Question: Poole–Frenkel emission in all directions. What replaces exp(β√F/kT)?

I am modelling the loss of electrons from traps in an HfO₂ charge-trapping layer at a field of 10⁶ V/cm and a temperature of 350 K. The one-dimensional Poole–Frenkel law multiplies the zero-field emission rate by exp(β√F/kT), as if every electron left along the electric force. I would like to let the electron leave in any direction, with a barrier lowering β√(F cos θ) in the forward hemisphere and the zero-field rate in the backward one. What is the closed form of e(F)/e(0), where does β come from, and what happens to the slope of ln e against √F? I have no measured trap data for the layer, so a model with assumed parameters will do.

Answer

With g = β√F/(kT), the ratio is

  e(F)/e(0) = 1/2 + [1 + (g − 1) eᵍ]/g².

The 1/2 comes from the backward hemisphere and the remaining term from the forward one. The derivation first finds the barrier in a given direction, then averages the rate over the sphere, and finally obtains the slope.

PREMISES AND CONVENTIONS

P1. The electron has charge −q, with q > 0. The trap is neutral when occupied and has charge +q when empty, so a departing electron is attracted back by a Coulomb force.

P2. The trap is isolated in a uniform, isotropic, unbounded medium of permittivity ε = κε₀. Here κ is the relative permittivity that applies during the escape. The applied field is uniform and has magnitude F.

P3. The angle θ is measured from the direction of the electric force on the electron, which is opposite to the field vector. I write μ = cos θ. The forward hemisphere is μ > 0.

P4. The trap level lies at energy −E₀, where zero is the conduction-band edge far from the trap without a field. The field does not shift this level, and E₀ > β√F, so a barrier remains in every direction.

P5. Emission is thermal, over the barrier, along straight rays from the trap. The rate per unit solid angle is (ν/4π) exp(−B/kT), where B is the barrier in that direction. The prefactor ν is the same for all directions and independent of F. Tunnelling is left out.

P6. In the backward hemisphere B = E₀, so the rate per unit solid angle has its zero-field value there.

STEP 1. THE BARRIER IN A FORWARD DIRECTION

At distance r from the trap, in the direction μ, the electron has the potential energy

  U(r) = −q²/(4πεr) − qFμr.

The first term is the Coulomb attraction. The second is the energy in the applied field: the displacement along the force is rμ, and the energy falls by the force qF times this displacement.

The derivative along the ray is

  dU/dr = q²/(4πεr²) − qFμ.

For μ > 0 it vanishes at one positive distance,

  r_m = √[q/(4πεFμ)].

The second derivative is −q²/(2πεr³), which is negative, so this point is a maximum. It is the top of the barrier on that ray.

At r_m the condition dU/dr = 0 reads q²/(4πεr_m²) = qFμ. Multiplying by r_m gives q²/(4πεr_m) = qFμr_m, so the two terms of U are equal there. Therefore

  U(r_m) = −2qFμr_m
         = −2√[q³Fμ/(4πε)]
         = −√[q³Fμ/(πε)].

With the definition

  β = √[q³/(πε)]

this becomes U(r_m) = −β√(Fμ). Without a field the electron must be raised from −E₀ to 0. With the field it must be raised from −E₀ to −β√(Fμ). The forward barrier is thus

  B(μ) = E₀ − β√(Fμ), for 0 < μ ≤ 1.

In this convention β√F is an energy, and g = β√F/(kT) is a pure number. The lowering is largest at μ = 1, where it equals β√F, and it goes to zero at the equator, μ → 0.

STEP 2. THE BACKWARD HEMISPHERE

For μ < 0 both terms of dU/dr are positive, since −qFμ = qF|μ|. The energy rises along the whole ray and has no maximum. The calculation of Step 1 therefore supplies no barrier height for these directions, which is why P6 is a separate premise.

P6 joins the forward result without a jump: the forward barrier tends to E₀ as μ → 0 from above, and the backward barrier is E₀ for all μ < 0.

STEP 3. THE AVERAGE OVER DIRECTIONS

At zero field the barrier is E₀ in every direction. Integrating the rate per unit solid angle over the full sphere, whose solid angle is 4π, gives

  e(0) = ν exp(−E₀/kT).

With the field on, the integral of the directional rate is

  e(F) = (ν/4π) ∫ exp(−B/kT) dΩ.

Dividing by e(0) cancels both ν and exp(−E₀/kT). Nothing depends on the azimuth, so dΩ may be replaced by 2π dμ with μ running from −1 to 1. Calling the ratio A(g), we have

  A(g) = e(F)/e(0)
       = ½ ∫₋₁⁰ dμ + ½ ∫₀¹ exp(g√μ) dμ.

The first term is 1/2. In the second, put μ = s² with s ≥ 0. Then ½ dμ = s ds, the limits remain 0 and 1, and

  ½ ∫₀¹ exp(g√μ) dμ = ∫₀¹ s exp(gs) ds.

Integration by parts, with s differentiated and exp(gs) integrated, gives for g > 0

  ∫₀¹ s exp(gs) ds = eᵍ/g − (1/g) ∫₀¹ exp(gs) ds
                   = eᵍ/g − (eᵍ − 1)/g²
                   = [1 + (g − 1)eᵍ]/g².

Adding the two hemispheres yields

  A(g) = 1/2 + [1 + (g − 1)eᵍ]/g².

This is the stated result. If P6 were replaced by zero emission into the backward hemisphere, the same calculation would give A(g) − 1/2.

STEP 4. WEAK FIELD AND STRONG FIELD

For small g, expand exp(gs) under the integral and integrate term by term:

  ∫₀¹ s exp(gs) ds = 1/2 + g/3 + g²/8 + …

Hence

  A(g) = 1 + g/3 + g²/8 + …

The ratio tends to 1 when the field is removed, as it must. The first correction is g/3, whereas the one-dimensional factor eᵍ starts with the correction g. Since g is proportional to √F, the initial rise is proportional to √F in both cases, with one third of the coefficient after averaging.

For large g, multiply A by g e⁻ᵍ:

  g e⁻ᵍ A(g) = 1 − 1/g + e⁻ᵍ/g + g e⁻ᵍ/2 → 1.

The leading behaviour is therefore A ≈ eᵍ/g, in the sense that the ratio of the two sides tends to 1.

The factor 1/g can also be read from the angles near the force direction. There √(cos θ) = 1 − θ²/4 + …, and sin θ = θ + …, so the leading forward contribution is

  ½ eᵍ ∫₀^∞ θ exp(−gθ²/4) dθ = eᵍ/g.

The Gaussian factor has a width in θ proportional to 1/√g. As g grows, the main contribution comes from a narrowing cone, whose solid angle decreases as 1/g.

There are also bounds for every g > 0. In the forward hemisphere the directional factor exp(g√μ) lies between 1 and eᵍ, and in the backward hemisphere it is 1. The average must satisfy

  1 < A(g) < eᵍ.

Under these premises the one-dimensional law thus gives a larger emission rate than the average over directions.

STEP 5. THE SLOPE OF ln e AGAINST √F

Differentiate the integral form of A with respect to g. The constant 1/2 drops out, and each derivative of exp(gs) brings down a factor s:

  A′(g) = ∫₀¹ s² exp(gs) ds
        = {[(g − 1)² + 1]eᵍ − 2}/g³.

Define the logarithmic slope

  m(g) = A′(g)/A(g).

At fixed temperature dg/d√F = β/(kT), so the chain rule gives

  d ln e/d√F = (β/kT) m(g).

On the interval 0 < s < 1 we have s² < s. Hence A′ is smaller than ∫₀¹ s exp(gs) ds, which is itself smaller than A. It follows that 0 < m < 1, so the slope is below the one-dimensional value β/(kT).

Suppose the local slope is interpreted with the one-dimensional law. The coefficient deduced from it is β_app = mβ. Since β is proportional to κ^(−1/2), the corresponding apparent permittivity is

  κ_app = κ/m².

Because m < 1, this exceeds the κ that was put into the model.

The strong-field form suggests a different plot. Since A behaves as eᵍ/g and g is proportional to √F, multiplying the rate by √F removes the leading 1/g. The local slope then becomes

  d ln(√F e)/d√F = (β/kT)(m + 1/g),

because d ln√F/d√F = 1/√F = (β/kT)/g. To see that the leading slope error is removed, subtract A′ from A:

  A − A′ = 1/2 + 1/g² + 2/g³ + (g − 2)eᵍ/g³.

This gives g²e⁻ᵍ(A − A′) → 1. Dividing by g e⁻ᵍA, which also tends to 1, shows that

  g(1 − m) → 1.

Thus 1 − m has the leading term 1/g, which the added 1/g cancels. A one-dimensional reading of the modified plot gives the apparent permittivity κ/(m + 1/g)².

STEP 6. THE APPARENT ACTIVATION ENERGY

The same m fixes the temperature dependence at constant field. For this step take ν, E₀ and κ to be independent of temperature, and write x = 1/(kT). Then

  ln e(F) = ln ν − E₀x + ln A(β√F x).

The apparent activation energy is minus the derivative with respect to x:

  E_a = −d ln e/dx = E₀ − mβ√F.

The quantity mβ√F is the barrier lowering averaged over the emitted electrons. Indeed, weighting the lowering β√(Fμ) by the forward emission and taking zero lowering backward gives

  β√F · [½ ∫₀¹ √μ exp(g√μ) dμ]/A
    = β√F · [∫₀¹ s² exp(gs) ds]/A
    = mβ√F.

The emission-weighted lowering is less than β√F because electrons also leave away from the force direction.

NUMERICAL ILLUSTRATION

Take a model oxide trapping layer in place of the HfO₂ layer, at F = 10⁶ V/cm and T = 350 K. Its assumed relative permittivity is κ = 5, its assumed trap depth is E₀ = 1.2 eV, and its assumed emission prefactor is ν = 10¹² s⁻¹. The layer is treated as the unbounded medium of P2. The results below belong to this model and are not measured properties of HfO₂.

First, the barrier and the thermal energy:

  Barrier top at μ = 1: r_m = 1.70 nm
  Largest lowering: β√F = 0.339 eV
  Thermal energy: kT = 30.2 meV
  Dimensionless field variable: g = 11.3

The smallest barrier left is E₀ − β√F = 0.861 eV. It is positive, as P4 requires.

Inserting g into the two enhancement formulas gives:

  Averaged over directions: A(g) = 6250
  One-dimensional: eᵍ = 7.71 × 10⁴

The one-dimensional factor is larger by a factor of 12.3. The backward hemisphere supplies a fraction ½/A = 8.01 × 10⁻⁵ of the averaged emission.

The one-dimensional factor eᵍ is compared with the directional average A(g) on a logarithmic scale, plotted against g, which is proportional to √F at fixed temperature and κ. The averaged curve rises less steeply, and the gap between the two widens as g grows. The vertical line marks the model layer, at g = 11.3.

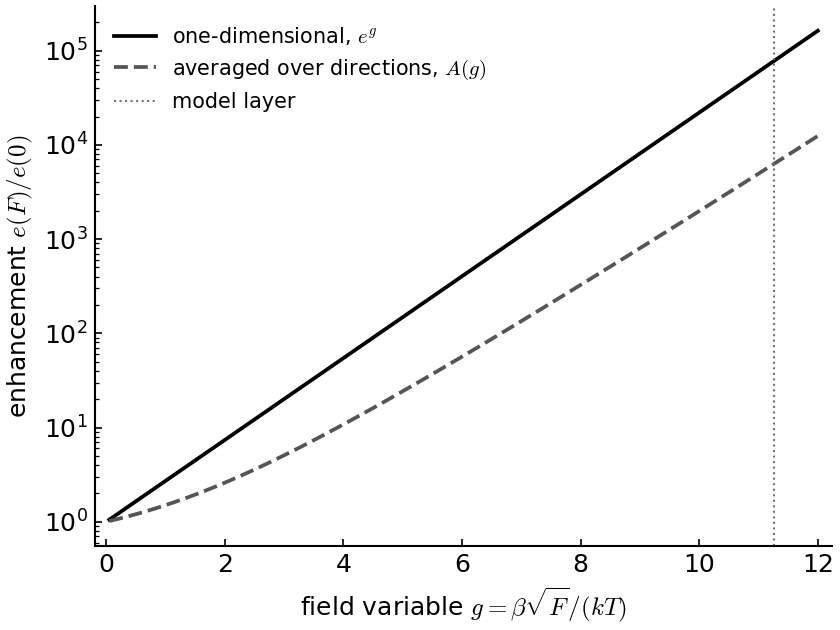

For a constant emission rate e, the mean time to emission is 1/e. The model gives:

  Zero field: 1.90 × 10⁵ s
  With field, averaged over directions: 30.5 s
  With field, one-dimensional: 2.47 s

The zero-field time depends on the assumed E₀ and ν, while A does not.

Finally, the logarithmic slope is m = 0.920. A one-dimensional reading of the local slope of ln e against √F would return κ_app = 5.91 instead of the input value 5. The plot of ln(√F e) would return 4.92, which is closer to the input. The apparent activation energy at this field is E_a = 0.888 eV, compared with the zero-field value of 1.2 eV.